# How strongly do oxide phonons couple to a silicon channel through an interlayer?

Ionic vibrations in a gate stack produce an electric potential in the channel and scatter its electrons. Their total static coupling follows from the low- and high-frequency permittivities of the layers, without a calculation of the individual modes. This problem derives that sum rule, evaluates it for a stack of the Si/SiO₂/HfO₂ kind, and checks it mode by mode.

## Problem

A silicon half-space fills $z<0$. An interlayer oxide fills $0<z<t$, and a high-permittivity oxide fills $z>t$. The channel electrons lie in the plane $z=0$.

| Quantity | Value | Origin |
|---|---|---|
| Interlayer thickness $t$ | 1.2 nm | given |
| In-plane wavenumber $q$ | 1 nm⁻¹ | given |
| Silicon permittivity $\epsilon_s$ | 11.7 | compiled value at 300 K, Ioffe Institute |
| Interlayer, high-frequency $\epsilon_i^\infty$ | 2.5 | assumed |
| Interlayer, static $\epsilon_i^0$ | 4 | assumed |
| Upper oxide, high-frequency $\epsilon_h^\infty$ | 5 | assumed |
| Upper oxide, static $\epsilon_h^0$ | 22 | assumed |
| Interlayer transverse phonon energy $\hbar\omega_i$ | 50 meV | assumed |
| Upper-oxide transverse phonon energy $\hbar\omega_h$ | 20 meV | assumed |

The two oxides are therefore model oxides in the places of SiO₂ and HfO₂, and the results belong to this model.

**Premises.** All permittivities are relative, isotropic and local. Retardation and phonon damping are left out. The silicon permittivity is the same at all frequencies considered, and the electronic polarisation of the oxides follows instantly. "High-frequency" means that the ions are clamped while the electrons of the oxide respond. The lattice is harmonic and couples linearly to the channel charge.

**Tasks.**

1. Derive the interaction of two electrons in the channel plane.
2. Derive the sum rule for the phonon coupling and evaluate it.
3. Find the individual modes and check their sum.
4. Determine how the ions of each oxide affect the total.

## Solution

### 1. Electrostatics of the stack

Use periodic boundary conditions on an area $A$ and expand the potential as $\phi(\mathbf r,z)=\sum_{\mathbf q}\phi_{\mathbf q}(z)e^{i\mathbf q\cdot\mathbf r}$, with $q=|\mathbf q|>0$. Inside each layer, Laplace's equation gives $\phi_{\mathbf q}''=q^2\phi_{\mathbf q}$. The solutions that stay finite far from the interlayer are

$$
\phi_{\mathbf q}(z)=
\begin{cases}
a\,e^{qz}, & z<0\\
a\cosh qz-b\sinh qz, & 0<z<t\\
c\,e^{-q(z-t)}, & z>t.
\end{cases}
$$

At $z=t$ both the potential and $\epsilon\,\phi_{\mathbf q}'$ are continuous. Eliminating $c$ gives

$$
\epsilon_i(a\sinh qt-b\cosh qt)=-\epsilon_h(a\cosh qt-b\sinh qt).
$$

Divide by $\cosh qt$, set $T=\tanh qt$, and solve for $b/a$. The stack above the channel then acts through one effective permittivity:

$$
\mathcal E=\epsilon_i\frac{b}{a}
=\epsilon_i\,\frac{\epsilon_h+\epsilon_iT}{\epsilon_i+\epsilon_hT}.
$$

An electron at the origin has the charge component $-e/A$ at each $\mathbf q$. With $D_z=-\varepsilon_0\epsilon\,\partial\phi/\partial z$, Gauss's law at $z=0$ reads

$$
\varepsilon_0q(\epsilon_s+\mathcal E)\,a=-\frac{e}{A}.
$$

A second electron at distance $\mathbf r$ has the energy $-e\phi$. The interaction energy is thus $\sum_{\mathbf q}U(q)\cos(\mathbf q\cdot\mathbf r)$, with

$$
U(q)=\frac{P}{\epsilon_s+\mathcal E},\qquad
P=\frac{e^2}{\varepsilon_0Aq}.
$$

### 2. The sum rule

Let $a_{n\mathbf q}$ now denote the annihilation operator of oxide mode $n$. Two electrons at fixed positions $\mathbf r_1$ and $\mathbf r_2$ enter through $N_{\mathbf q}=e^{i\mathbf q\cdot\mathbf r_1}+e^{i\mathbf q\cdot\mathbf r_2}$. Apart from the zero-point energy, the phonon part of the Hamiltonian is

$$
H=\sum_{n,\mathbf q}\left[\hbar\omega_n a^\dagger_{n\mathbf q}a_{n\mathbf q}
+M_n(\mathbf q)N_{\mathbf q}\left(a_{n\mathbf q}+a^\dagger_{n,-\mathbf q}\right)\right],
$$

where $M_n(-\mathbf q)=M_n(\mathbf q)^*$. This convention defines the matrix element $M_n$.

Collect the terms that contain $a_{n\mathbf q}$ and $a^\dagger_{n\mathbf q}$, and complete the square. Each oscillator is displaced, and its energy falls by

$$
\frac{|M_n|^2|N_{\mathbf q}|^2}{\hbar\omega_n},\qquad
|N_{\mathbf q}|^2=2+2\cos[\mathbf q\cdot(\mathbf r_1-\mathbf r_2)].
$$

The constant 2 holds the self-energies of the two electrons. The cosine term is their phonon-mediated interaction, with the coefficient $-2|M_n|^2/(\hbar\omega_n)$.

The same interaction follows from electrostatics. With clamped ions the coefficient is $U_\infty$, and with relaxed ions it is $U_0$. The difference $U_0-U_\infty$ comes from the ionic displacement, so that

$$
\boxed{\sum_n\frac{2|M_n(q)|^2}{\hbar\omega_n}
=\frac{e^2}{\varepsilon_0Aq}
\left[\frac{1}{\epsilon_s+\mathcal E_\infty}
-\frac{1}{\epsilon_s+\mathcal E_0}\right]}
$$

Here $\mathcal E_\infty$ contains both high-frequency oxide permittivities and $\mathcal E_0$ both static ones. Phonon frequencies do not appear on the right-hand side.

**Numbers.** The dimensionless thickness is $qt=$ 1.20, which gives $T=$ 0.8337. The effective permittivities are

- $\mathcal E_\infty=$ 2.656
- $\mathcal E_0=$ 4.536

The bracket in the sum rule is therefore 0.00807, a pure number.

The prefactor has the unit $\mathrm{C^2/[(C\,V^{-1}m^{-1})\,m^{-1}]}=\mathrm{J\,m^2}$ once it is multiplied by $A$. Its value is $AP=$ 18.1 eV nm². The total coupling is

$$
A\sum_n\frac{2|M_n|^2}{\hbar\omega_n}=AP\left[\frac{1}{\epsilon_s+\mathcal E_\infty}-\frac{1}{\epsilon_s+\mathcal E_0}\right],
$$

which equals **0.146 eV nm²**. Division by the chosen normalisation area $A$ gives an energy.

### 3. Check by individual modes

Give each oxide one transverse phonon. With $y=(\omega/\omega_i)^2$ and $\rho=(\omega_i/\omega_h)^2$, the model permittivities are

$$
\epsilon_i(y)=\epsilon_i^\infty+\frac{\epsilon_i^0-\epsilon_i^\infty}{1-y},\qquad
\epsilon_h(y)=\epsilon_h^\infty+\frac{\epsilon_h^0-\epsilon_h^\infty}{1-\rho y}.
$$

A mode that couples to the channel plane sustains a potential there without external charge. Gauss's law then requires $\epsilon_s+\mathcal E(y)=0$, or

$$
\epsilon_s(\epsilon_i+\epsilon_hT)+\epsilon_i(\epsilon_h+\epsilon_iT)=0.
$$

Multiplication by $(1-y)^2(1-\rho y)$ turns this into a cubic equation in $y$. It has three positive roots $y_n$ for the present data, and the mode energies are $\hbar\omega_n=\hbar\omega_i\sqrt{y_n}$.

The weights $S_n=2|M_n|^2/(\hbar\omega_n)$ follow from the response to a charge that oscillates at frequency $\omega$. The mode coordinate $Q$ is a driven oscillator,

$$
\ddot Q+\omega_n^2Q=\omega_n^2Q_s\cos\omega\tau,
$$

where $\tau$ is time and $Q_s$ is the displacement under a static charge of the same amplitude. The driven solution has the amplitude $Q_s\,\omega_n^2/(\omega_n^2-\omega^2)$. Each static contribution $-S_n$ acquires this factor:

$$
U(y)=U_\infty-\sum_n S_n\frac{y_n}{y_n-y}.
$$

Near $y_n$ this expression behaves as $S_ny_n/(y-y_n)$. The electrostatic result behaves as $P/[\mathcal E'(y_n)(y-y_n)]$, where the prime means $d/dy$. Equating the two gives

$$
S_n=\frac{P}{y_n\,\mathcal E'(y_n)},\qquad
|M_n|=\sqrt{\frac{S_n\hbar\omega_n}{2}}.
$$

| Mode | $\hbar\omega_n$ (meV) | $AS_n$ (eV nm²) | Share of total (%) | $\sqrt A\,\lvert M_n\rvert$ (meV nm) |
|---|---|---|---|---|
| 1 | 32.4 | 0.0346 | 23.7 | 23.7 |
| 2 | 52.1 | 0.0977 | 66.9 | 50.5 |
| 3 | 57.6 | 0.0137 | 9.40 | 19.9 |
| Sum | | 0.146 | 100 | |

The three weights add up to the total from part 2. Mode 2 has the largest weight.

### 4. Which ions matter?

The sum rule also applies when the ions of one oxide are held fixed. That oxide then keeps its high-frequency permittivity in both $\mathcal E_\infty$ and $\mathcal E_0$. For comparison, the last row removes the interlayer: $t=0$ gives $T=0$ and $\mathcal E=\epsilon_h$.

| Model stack | Total coupling times $A$ (eV nm²) | Relative to full stack |
|---|---|---|
| Ions of both oxides free | 0.146 | 1 |
| Interlayer ions fixed | 0.0201 | 0.138 |
| Upper-oxide ions fixed | 0.114 | 0.780 |
| No interlayer, upper-oxide ions free | 0.547 | 3.74 |

The interlayer lowers the total coupling compared with direct contact between silicon and the upper oxide. Within the full stack, however, fixing the interlayer ions removes more coupling than fixing the upper-oxide ions. At this wavenumber the interlayer is both a spacer and the larger ionic source in the model.

The total coupling with all ions free is compared with the totals that remain when the ions of one oxide are fixed, as functions of the interlayer thickness at $q=$ 1 nm⁻¹ and unchanged permittivities. The two partial totals cross at $t=$ 0.55 nm. Below this thickness the upper-oxide ions alone give the larger coupling, and above it the interlayer ions do.

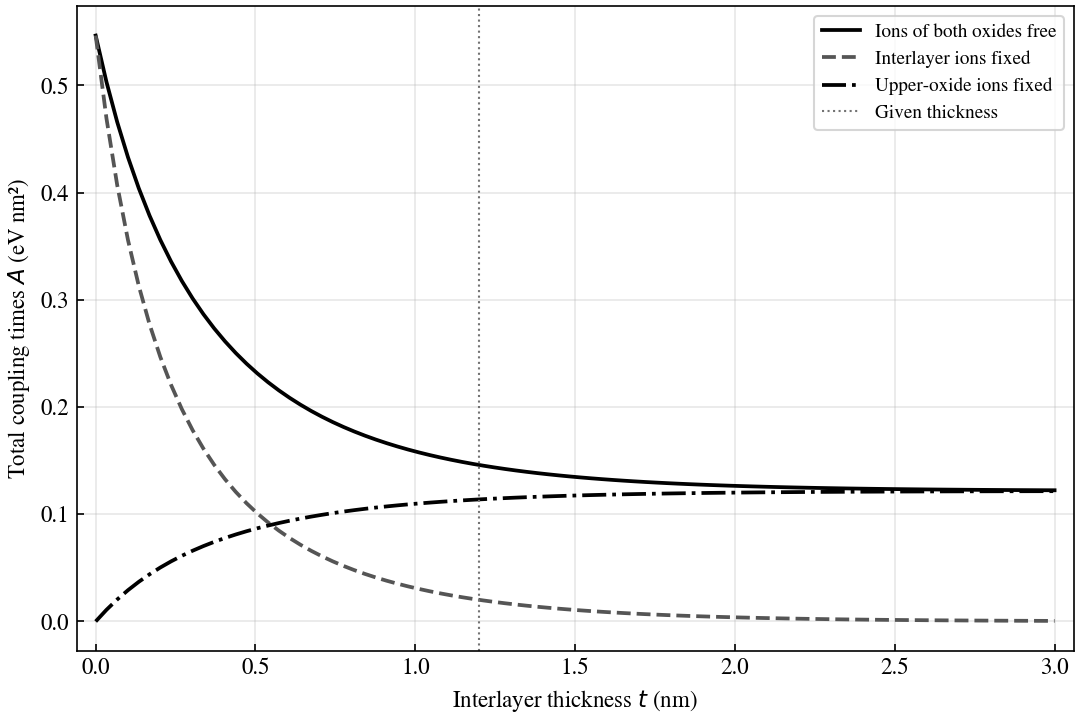

The two partial totals sum to less than the full total, because $\mathcal E$ combines the two permittivities nonlinearly. Mode 1 shows the same mixing. Its weight exceeds the entire coupling that remains when the interlayer ions are fixed, so it cannot be assigned to the upper oxide with a rigid interlayer.

## Result

For the model stack at $q=$ 1 nm⁻¹, the total static remote-phonon coupling is 0.146 eV nm² divided by $A$. At fixed permittivities, this total does not depend on the transverse phonon energies.